\section*{Heating length and mean electron energy at the anode}

An electron that tunnels into the conduction band of a stressed gate oxide gains energy from the field and loses energy to the lattice. The mean energy $W_d$ with which it reaches the anode follows from one balance equation with one length, the heating length $L$. The derivation below gives
\begin{equation}
W_d = qFL\left[1-\exp\left(-\frac{d-x_t}{L}\right)\right],
\qquad x_t=\frac{\Phi}{qF},
\label{eq:claim}
\end{equation}
where $d$ is the oxide thickness, $F$ the oxide field, $\Phi$ the tunnel barrier height and $x_t$ the position at which the electron leaves the barrier.

\subsection*{Conventions and premises}

The coordinate $x$ runs from the cathode interface at $x=0$ to the anode interface at $x=d$. The elementary charge $q$ is positive, and $F>0$ is the magnitude of the field. The field vector points from anode to cathode, so the force on an electron is $+qF$, directed towards the anode. Energies such as $\Phi$ and $W$ are true energies, not voltages.

The premises are these.
\begin{enumerate}
\item The oxide holds no net charge, so $F$ is uniform. The image force is left out, so the barrier is triangular.
\item All electrons leave the cathode at one energy level, taken as zero, with no momentum parallel to the interface. They tunnel without energy loss. The oxide conduction edge at $x=0$ lies $\Phi$ above the emission level.
\item The voltage drop is large enough that $qFd>\Phi$. The barrier then ends inside the oxide.
\item The current is steady. No electron is trapped, released or created in the oxide.
\item Scattering in the oxide can take energy from an electron but cannot add any.
\item Beyond $x_t$, the energy lost per unit length and per transmitted electron is $W/L$, with $L$ independent of $x$, $W$ and $F$.
\item The anode absorbs every electron that reaches it.
\end{enumerate}

\subsection*{Step 1: the tunnel exit}

The force $+qF$ corresponds to a conduction edge that falls linearly towards the anode:
\begin{equation}
E_c(x)=\Phi-qFx .
\label{eq:edge}
\end{equation}
An electron that tunnels without loss keeps the total energy zero. It leaves the forbidden region where $E_c(x_t)=0$, and this gives
\begin{equation}
x_t=\frac{\Phi}{qF}.
\label{eq:exit}
\end{equation}
By premise 3, $x_t<d$. The path left for heating is
\begin{equation}
g=d-x_t>0 .
\label{eq:path}
\end{equation}

\subsection*{Step 2: definition of the mean energy}

Let $\Gamma$ be the net number of electrons that cross a unit area towards the anode per unit time. By premise 4, $\Gamma$ is the same at every $x$. Let $J_E(x)$ be the net flux of energy through the same area, with the energy of each electron measured from the local conduction edge $E_c(x)$. The mean energy is defined as the energy transported per transmitted electron:
\begin{equation}
W(x)=\frac{J_E(x)}{\Gamma}.
\label{eq:def}
\end{equation}
At the anode no electron travels backwards, by premise 7. There $J_E$ is the sum of the energies of the arriving electrons, and $\Gamma$ is their number, both per unit area and time. Hence $W_d=W(d)$ is the average energy of an electron on arrival.

The value at the tunnel exit is also fixed. By premise 5, the total energy of an electron is never above zero. Its energy above the conduction edge at $x$ is therefore at most
\begin{equation}
0-E_c(x)=qF(x-x_t).
\label{eq:bound}
\end{equation}
This bound vanishes at $x_t$, so an electron there carries no energy above the edge, whichever way it moves. The energy flux is zero, and
\begin{equation}
W(x_t)=0 .
\label{eq:initial}
\end{equation}

\subsection*{Step 3: the energy balance}

Consider a slab of unit area between $x$ and $x+\Delta x$, with $x>x_t$. Three contributions enter its balance.

First, energy flows in at the rate $\Gamma W(x)$ and out at the rate $\Gamma W(x+\Delta x)$.

Second, the field does work. An electron with velocity component $v_x$ receives the power $qFv_x$. The sum of $v_x$ over the electrons in a unit volume is the net flux $\Gamma$, so the slab receives the power $qF\,\Gamma\,\Delta x$.

Third, scattering removes energy. By premise 6 the loss in the slab is $\Gamma (W/L)\Delta x$ to first order in $\Delta x$.

In steady state the energy stored in the slab is constant, and the outflow minus the inflow equals the work minus the loss:
\begin{equation}
\Gamma\left[W(x+\Delta x)-W(x)\right]
=qF\,\Gamma\,\Delta x-\Gamma\frac{W}{L}\Delta x .
\label{eq:slab}
\end{equation}
Division by $\Gamma\Delta x$ and the limit $\Delta x\to0$ give
\begin{equation}
\frac{dW}{dx}=qF-\frac{W}{L}.
\label{eq:balance}
\end{equation}
The meaning of $L$ can be read from this equation. With the field term removed, its solution is proportional to $\exp(-x/L)$. The heating length is thus the distance over which an excess of energy decays by the factor $e$. The same length governs the approach to steady heating, because the difference $W-qFL$ obeys
\begin{equation}
\frac{d}{dx}\left(W-qFL\right)=-\frac{W-qFL}{L}.
\label{eq:deviation}
\end{equation}

\subsection*{Step 4: integration across the oxide}

Move the loss term in \eqref{eq:balance} to the left and multiply by $\exp(x/L)$. By the product rule, the left side becomes a single derivative:
\begin{equation}
\frac{d}{dx}\left(W e^{x/L}\right)=qF\,e^{x/L}.
\label{eq:factor}
\end{equation}
Integrate from $x_t$ to $d$. The lower boundary term on the left vanishes by \eqref{eq:initial}, so
\begin{equation}
W_d\,e^{d/L}=qF\int_{x_t}^{d}e^{x/L}\,dx
=qFL\left(e^{d/L}-e^{x_t/L}\right).
\label{eq:integrated}
\end{equation}
Multiplication by $\exp(-d/L)$ yields
\begin{equation}
W_d=qFL\left(1-e^{-s}\right),
\qquad s=\frac{g}{L}=\frac{d-x_t}{L}.
\label{eq:result}
\end{equation}
This is \eqref{eq:claim}. If the integration stops at a plane $x$ between $x_t$ and $d$, the same steps give the profile
\begin{equation}
W(x)=qFL\left[1-e^{-(x-x_t)/L}\right].
\label{eq:profile}
\end{equation}

\subsection*{Step 5: the ballistic and steady limits}

The number $s$ is the heating path in units of the heating length. For $s\to0$ at fixed $g$, the expansion of the exponential gives
\begin{equation}
W_d=qFg\left(1-\frac{s}{2}+\dots\right)\to qF(d-x_t)=qFd-\Phi .
\label{eq:ballistic}
\end{equation}
This is the ballistic limit: the electron keeps all the energy it gains after the tunnel exit. For $s\to\infty$ at fixed $F$ and $L$, the exponential vanishes and
\begin{equation}
W_d\to qFL .
\label{eq:steady}
\end{equation}
This is the steady limit. Here the loss per unit length, $W/L$, equals the gain per unit length, $qF$, and the thickness drops out.

The result lies below both limits for every finite $s>0$. It lies below $qFL$ because $e^{-s}>0$. For the other comparison, write
\begin{equation}
\frac{W_d}{qFg}=\frac{1-e^{-s}}{s}=\int_0^1e^{-su}\,du .
\label{eq:ratio}
\end{equation}
The integrand is below 1 for $u>0$, so the ratio is below 1. The integrand also falls as $s$ grows, so the ratio decreases steadily from 1 towards 0.

The two limits are equal at $s=1$. Below this point the ballistic value is the smaller limit, and $W_d$ divided by it falls with $s$. Above this point the steady value is the smaller limit, and $W_d$ divided by it rises with $s$. The largest relative gap to the smaller limit therefore occurs at $s=1$, where $W_d$ is $1-1/e=0.632$ times the common value.

A crossover range can now be defined as the range in which $W_d$ is below $9/10$ of each limit. The ballistic condition is $(1-e^{-s})/s<9/10$, and the steady condition is $e^{-s}>1/10$. Together they give
\begin{equation}
s_1<s<\ln 10,\qquad s_1=0.215,
\label{eq:crossover}
\end{equation}
where $s_1$ is the positive root of $(1-e^{-s})/s=9/10$.

Step 5 is illustrated by the plot of $W_d$ divided by the ballistic value $qFg$ and by the steady value $qFL$, both of which depend on $s$ alone. The two curves cross at $s=1$, and both lie below $9/10$ only between the vertical lines at $s_1$ and $\ln 10$.

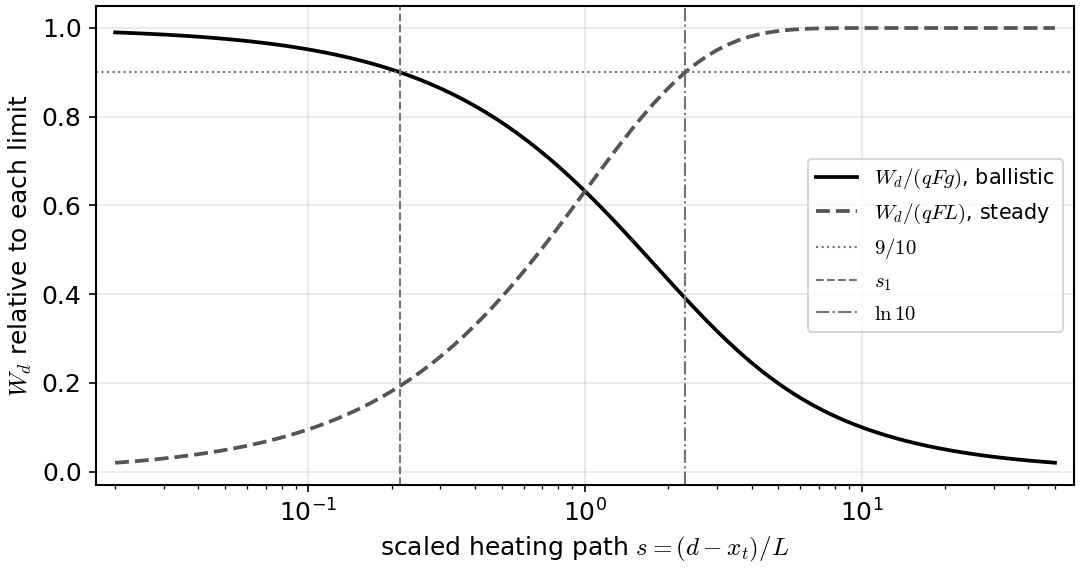

\subsection*{Step 6: where the energy goes}

Integration of the loss per unit length over the profile \eqref{eq:profile} gives the energy $Q$ that one transmitted electron leaves in the oxide on average:
\begin{equation}
Q=\int_{x_t}^{d}\frac{W(x)}{L}\,dx
=qF\left[g-L\left(1-e^{-s}\right)\right]=qFg-W_d .
\label{eq:loss}
\end{equation}
With $qFx_t=\Phi$, the full potential drop across the oxide divides into three parts:
\begin{equation}
qFd=\Phi+Q+W_d .
\label{eq:ledger}
\end{equation}
The first part brings the conduction edge down to the emission level, the second heats the oxide lattice, and the third reaches the anode as electron energy.

The energy $W_d$ is measured from the oxide conduction edge at $x=d$. If that edge lies $\Phi_a$ above the anode Fermi level, the mean energy of an arriving electron above the anode Fermi level is $W_d+\Phi_a$.

\subsection*{Step 7: sensitivity to field and thickness}

A change of field acts twice: it changes the heating force, and it moves the tunnel exit. At fixed $d$, $L$ and $\Phi$,
\begin{equation}
\frac{\partial s}{\partial F}=\frac{\Phi}{qF^2L}=\frac{x_t}{FL}.
\label{eq:dsdf}
\end{equation}
Differentiate \eqref{eq:result} by the product rule and multiply by $F/W_d$:
\begin{equation}
S=\frac{F}{W_d}\frac{\partial W_d}{\partial F}
=1+\frac{x_t}{L}\,\frac{1}{e^{s}-1}.
\label{eq:sensitivity}
\end{equation}
A small relative change of field is multiplied by $S$ to give the relative change of the arrival energy. The term 1 comes from the heating force. The second term is positive and comes from the longer path after the barrier.

At fixed field, the thickness enters through $s$ alone, and
\begin{equation}
\frac{\partial W_d}{\partial d}=qF\,e^{-s}.
\label{eq:thickness}
\end{equation}
Each added length of oxide thus raises the arrival energy by less than the ballistic gain, by the factor $e^{-s}$.

\subsection*{Step 8: the heating length from a known arrival energy}

Suppose that $W_d$, $F$, $d$ and $\Phi$ are known and $L$ is sought. Form the ratio $r=W_d/(qFg)$. For $0<r<1$, equation \eqref{eq:ratio} requires
\begin{equation}
\frac{1-e^{-s}}{s}=r .
\label{eq:inverse}
\end{equation}
The left side decreases continuously from 1 to 0, so there is one positive root $s$. The heating length is then $L=g/s$.

\subsection*{Numerical illustration: a model gate oxide in the crossover range}

Take a model SiO$_2$ gate oxide of thickness $d=10$ nm at a field of 12 MV/cm, which is 1.2 V/nm. The barrier height is assumed to be $\Phi=3.2$ eV and the heating length is assumed to be $L=4$ nm. The energies below are results of this model.

The tunnel exit and the remaining path are
\begin{equation}
x_t=\frac{\Phi}{qF}=2.67\ \mathrm{nm},\qquad
g=d-x_t=7.33\ \mathrm{nm}.
\end{equation}
The scaled path is $s=g/L=1.83$. It lies within the range \eqref{eq:crossover}. At this field and with these parameters, that range corresponds to thicknesses from 3.52 nm to 11.9 nm.

The two limits are
\begin{equation}
qFg=8.80\ \mathrm{eV}\quad\text{(ballistic)},\qquad
qFL=4.80\ \mathrm{eV}\quad\text{(steady)}.
\end{equation}
The full expression gives the mean energy above the oxide conduction edge at the anode:
\begin{equation}
W_d=qFL\left(1-e^{-s}\right)=4.03\ \mathrm{eV}.
\end{equation}
This is 0.458 of the ballistic value and 0.840 of the steady value.

The energy left in the oxide is $Q=4.77$ eV per transmitted electron, which is more than the energy that reaches the anode. The sum $\Phi+Q+W_d$ is 12 eV, equal to $qFd$ as \eqref{eq:ledger} requires.

The field sensitivity is $S=1.13$. A field increase of 1 percent therefore raises the mean arrival energy by 1.13 percent to first order.